How do the two Ginzburg-Landau equations and their boundary condition follow from the free energy?

I would like to see the variation of the Ginzburg-Landau functional done with no surface term thrown away. For an aluminium film facing vacuum I would have guessed ψ = 0 on the surface, since there is no superconductor outside. Why is the condition n·Dψ = 0 instead? And if it is generalised so that the normal derivative is proportional to ψ, why doesn't current leak out of the film?

Answer

The boundary condition comes from the same minimisation as the two equations. If the value of ψ on the surface is left free, the surface part of the variation has to vanish separately from the volume part, and that requirement is the boundary condition. Here is the derivation, followed by numbers for a film.

1. Premises and conventions

I use SI units. The superconductor fills a bounded region V with a smooth surface S, and outside is vacuum or an insulator. The unit normal n points INTO the superconductor. A star means complex conjugation.

The state is described by a complex order parameter ψ(r), defined in V, and a vector potential A(r), defined in all space, with B = ∇×A. The pair charge is q = −2e, with e > 0, and

D = −iħ∇ − qA.

Fixed currents away from the sample produce an applied field B_a, so that ∇×B_a = 0 in and near V. I write B_s = B − B_a for the field of the sample itself.

The central premise is that the equilibrium state minimises the following free energy, measured from that of the normal state:

G = ∫_V [ a|ψ|² + (b/2)|ψ|⁴ + |Dψ|²/(2m) ] dV + ∫_all |B_s|²/(2μ₀) dV + γ ∮_S |ψ|² dS.  (1)

Here a = a₀(T/T_c0 − 1), where T_c0 is the bulk transition temperature. The coefficients a₀ and b and the mass parameter m are positive constants. For B_a = 0 the field term is the magnetic energy B²/(2μ₀). The real constant γ assigns an energy to the presence of order at the surface. An ideal insulating surface is defined by γ = 0.

Equation (1) is an expansion for a static, isotropic superconductor, cut off at fourth order in ψ and second order in Dψ. Adopting it means assuming that T is close to T_c0, that ψ is small and slowly varying, and that fluctuations about the minimum are left out. These premises set the range of validity of everything below.

Finally, ψ is twice continuously differentiable up to S. The potential A is continuous, and twice continuously differentiable on each side of S. No value of ψ is prescribed on S.

2. Gauge invariance

For a smooth real function χ(r), set

A′ = A + ∇χ,  ψ′ = ψ exp(iqχ/ħ).

The gradient acting on the exponential produces a term that cancels the change in A:

D′ψ′ = exp(iqχ/ħ) [ −iħ∇ψ + q(∇χ)ψ − qAψ − q(∇χ)ψ ] = exp(iqχ/ħ) Dψ.  (2)

Thus |ψ|, |Dψ| and B are unchanged, and each term of (1), including the surface term, is gauge invariant.

3. Varying ψ

Replace ψ by ψ + tη, with t real and η an arbitrary smooth complex function, and hold A fixed. Let δ denote the derivative with respect to t at t = 0. A minimum requires δG = 0. The three kinds of term in (1) give

δ|ψ|² = 2 Re(η*ψ),

δ(|ψ|⁴/2) = 2 Re(η*|ψ|²ψ),

δ|Dψ|² = 2 Re[(Dη)*·Dψ].

The derivative must now be moved off η. Since A is real, (Dη)* = iħ∇η* − qAη*. For any vector field W the product rule gives

iħ(∇η*)·W = iħ∇·(η*W) − iħη*∇·W.

Take W = Dψ and add the term −qη*A·Dψ to both sides:

(Dη)*·Dψ = η* D²ψ + iħ∇·(η* Dψ),  (3)

where D²ψ means (−iħ∇ − qA)·Dψ.

By the divergence theorem the last term becomes a surface integral. The outward normal is −n, so

∫_V iħ∇·(η* Dψ) dV = −iħ ∮_S η* n·Dψ dS.

Collecting all contributions,

δG = 2 Re ∫_V η* [ D²ψ/(2m) + aψ + b|ψ|²ψ ] dV + 2 Re ∮_S η* [ γψ − (iħ/2m) n·Dψ ] dS.  (4)

First choose functions η that vanish near S, which removes the surface integral. Real η tests the real part of the volume bracket, and imaginary η tests its imaginary part. By the fundamental lemma of the calculus of variations, a continuous function whose integral against every such test function is zero vanishes itself. Both parts are therefore zero:

D²ψ/(2m) + aψ + b|ψ|²ψ = 0 in V.  (5)

This is the first Ginzburg-Landau equation.

4. The natural boundary condition

With (5) established, the volume integral in (4) is zero for every η, including those that do not vanish on S. Such variations are allowed, because ψ was not prescribed there. The same lemma, now applied on S, gives

(iħ/2m) n·Dψ = γψ on S.  (6)

For the ideal insulating surface, γ = 0, this is

n·Dψ = 0.  (7)

For γ ≠ 0, use iħD = ħ²(∇ − iqA/ħ) and multiply (6) by 2m/ħ²:

n·(∇ − iqA/ħ)ψ = ψ/b_ext,  with b_ext = ħ²/(2mγ).  (8)

The length b_ext is unrelated to the quartic coefficient b. Condition (7) is the case 1/b_ext = 0. By (2), both sides of (8) acquire the same phase factor under a gauge transformation, so the condition holds in every gauge if it holds in one.

5. Varying A

Now hold ψ fixed and replace A by A + tw, where w is a smooth real vector field that vanishes outside some bounded region. Then Dψ changes by −tqwψ, and

δ|Dψ|²/(2m) = −(q/m) w·Re(ψ* Dψ) = −w·j,

where I have defined

j = (q/m) Re(ψ* Dψ) in V,  j = 0 outside.  (9)

The field energy density changes by B_s·(∇×w)/μ₀. To move the derivative off w, use

B_s·(∇×w) = w·(∇×B_s) + ∇·(w×B_s).

Apply the divergence theorem separately to the inside, whose outward normal is −n, and to the outside, whose outward normal is n. The two surface integrands add to n·[w×(B_out − B_in)], since B_a is continuous across S. By the cyclic property of the triple product this equals w·[n×(B_in − B_out)]. Hence

δG = ∫_all w·[ (∇×B_s)/μ₀ − j ] dV + (1/μ₀) ∮_S w·[ n×(B_in − B_out) ] dS.  (10)

The argument of sections 3 and 4 applies again. The volume bracket vanishes on each side of S. Outside, this says ∇×B_s = 0. Inside, where ∇×B_a = 0, it says

∇×B = μ₀j = (μ₀q/m) Re(ψ* Dψ).  (11)

This is the second Ginzburg-Landau equation. It has the form of Ampère's law, which identifies j as the supercurrent density. The surface integral in (10) then requires n×(B_in − B_out) = 0: the tangential field is continuous, and S carries no sheet current.

Where ψ ≠ 0, write ψ = f exp(iφ) with f = |ψ|. Then

Dψ = exp(iφ) [ −iħ∇f + f(ħ∇φ − qA) ].  (12)

Multiplication by ψ* removes the phase factor. The first term is then imaginary and the second real, so

j = (q/m)|ψ|² (ħ∇φ − qA).  (13)

In Gaussian units the same steps hold with qA replaced by qA/c, the field energy density by |B_s|²/(8π), and μ₀j by 4πj/c.

6. Why no current leaks out

Equation (11) requires ∇·j = 0, and the first equation supplies this. Put η = ψ in (3) and take the imaginary part. The left side, |Dψ|², is real, so

∇·j = −(q/(mħ)) Im(ψ* D²ψ).

By (5), ψ* D²ψ = −2m(a|ψ|² + b|ψ|⁴), which is real. Therefore ∇·j = 0.

At a surface point with ψ ≠ 0, define κ by n·(∇ − iqA/ħ)ψ = κψ. Then n·Dψ = −iħκψ, and (9) gives

n·j = (qħ/m)|ψ|² Im κ.  (14)

Condition (8) says that κ = 1/b_ext, which is real because γ is real. Thus n·j = 0 for every value of b_ext. At a point with ψ = 0, the current vanishes directly by (9).

Equation (14) also shows that demanding zero normal current is weaker than (7). It fixes the imaginary part of κ and leaves the real part open. The real part is set by the surface energy.

Inserting (12) into (8) separates the two statements:

n·(ħ∇φ − qA) = 0,  n·∇f = f/b_ext.

The second explains the name extrapolation length for b_ext. At a distance s into the sample, the tangent to the profile of f is f(0)(1 + s/b_ext). For γ > 0 it reaches zero a distance b_ext outside the surface.

As for the guess ψ = 0, take γ = 0, B_a = 0 and T < T_c0. The uniform state |ψ|² = −a/b with A = 0 minimises the polynomial in (1) at every point and makes the gradient and field terms zero. It is therefore a global minimum, and forcing ψ down to zero at S would raise G. A vanishing surface value belongs to the opposite limit, γ → ∞ or b_ext → 0.

7. Illustration: transition temperature of a film

Model the aluminium film as the slab −d/2 < x < d/2, with vacuum on both sides, the same γ ≥ 0 on both faces, and B_a = 0. Take the fields periodic in y and z, so that there are no edge terms.

At the onset of superconductivity ψ is infinitesimal. With A = 0 and ψ proportional to a real function u(x), the current is zero and (11) is satisfied. Dropping the cubic term from (5) leaves u″ = −k²u, with ħ²k²/(2m) = −a; primes now denote d/dx. The even solution is u = cos kx.

At x = −d/2 the normal n points along +x, so (8) reads u′ = u/b_ext. At x = d/2 it points along −x, so u′ = −u/b_ext. Both give

(kd/2) tan(kd/2) = d/(2b_ext).  (15)

The left side rises monotonically from 0 to ∞ as kd/2 goes from 0 to π/2. There is thus one root in that interval, and for this root u is positive throughout the film.

To prove that this root sets the transition, take any state and let f = |ψ|. By (12), |Dψ|² ≥ ħ²f′². Along each line across the film write f = uv. Using u″ = −k²u,

f′² = u²v′² + k²f² + (uu′v²)′.

The last term integrates to −[f(d/2)² + f(−d/2)²]/b_ext. Multiplied by ħ²/(2m), this cancels the surface term of (1). The term u²v′² and the field energy are non-negative, so

G ≥ ∫_V [ (a + ħ²k²/(2m)) f² + (b/2) f⁴ ] dV.  (16)

If a + ħ²k²/(2m) ≥ 0, no state has a lower free energy than the normal state. If it is negative, take ψ = εu and A = 0. For this state (16) is an equality, and G < 0 for small ε. The transition therefore lies at a = −ħ²k²/(2m). With the length ξ₀ defined by ξ₀² = ħ²/(2ma₀),

T_c = T_c0 (1 − ξ₀²k²).  (17)

For d ≪ b_ext, inserting tan z = z + z³/3 + … into (15) gives

T_c0 − T_c = T_c0 (2ξ₀²/(b_ext d)) [ 1 − d/(6b_ext) + … ].  (18)

Now take a thickness d = 1000 nm, with the assumed model parameters T_c0 = 1.2 K and ξ₀ = 100 nm, and three assumed finite values of b_ext. The results belong to this model and are not measured properties of aluminium. Solving (15) and using (17) gives the following, where r = cos(kd/2) is the ratio of ψ at the surface to ψ at the centre at onset.

• b_ext = ∞: kd/2 = 0, r = 1, and T_c = T_c0.

• b_ext = 10000 nm: kd/2 = 0.222, r = 0.976, and T_c0 − T_c = 2.36 mK.

• b_ext = 1000 nm: kd/2 = 0.653, r = 0.794, and T_c0 − T_c = 20.5 mK.

• b_ext = 100 nm: kd/2 = 1.31, r = 0.254, and T_c0 − T_c = 82.9 mK.

• b_ext → 0: kd/2 → π/2, r → 0, and T_c0 − T_c → 118 mK.

For the largest finite b_ext, the two terms shown in (18) give 2.36 mK, in agreement with the root of (15). Every shift in the list is less than a tenth of T_c0.

The full shift T_c0 − T_c from (15) and (17) is compared in the figure with its two limits, the leading term of (18) and the value for ψ = 0 on the surface, as b_ext varies at fixed d = 1000 nm, ξ₀ = 100 nm and T_c0 = 1.2 K. For b_ext ≫ d the shift follows the leading term and falls as 1/b_ext towards zero, the result for the ideal insulating surface. Only for b_ext ≪ d does it level off at the 118 mK that the guess ψ = 0 would give.

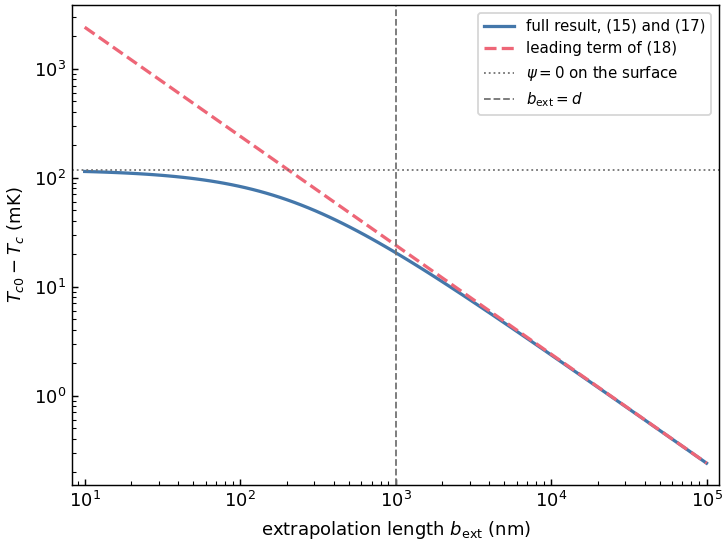

The model film with ideal vacuum surfaces thus keeps the bulk transition temperature of 1.2 K, whereas imposing ψ = 0 would lower it to 1.08 K. In all five cases no current crosses the surface.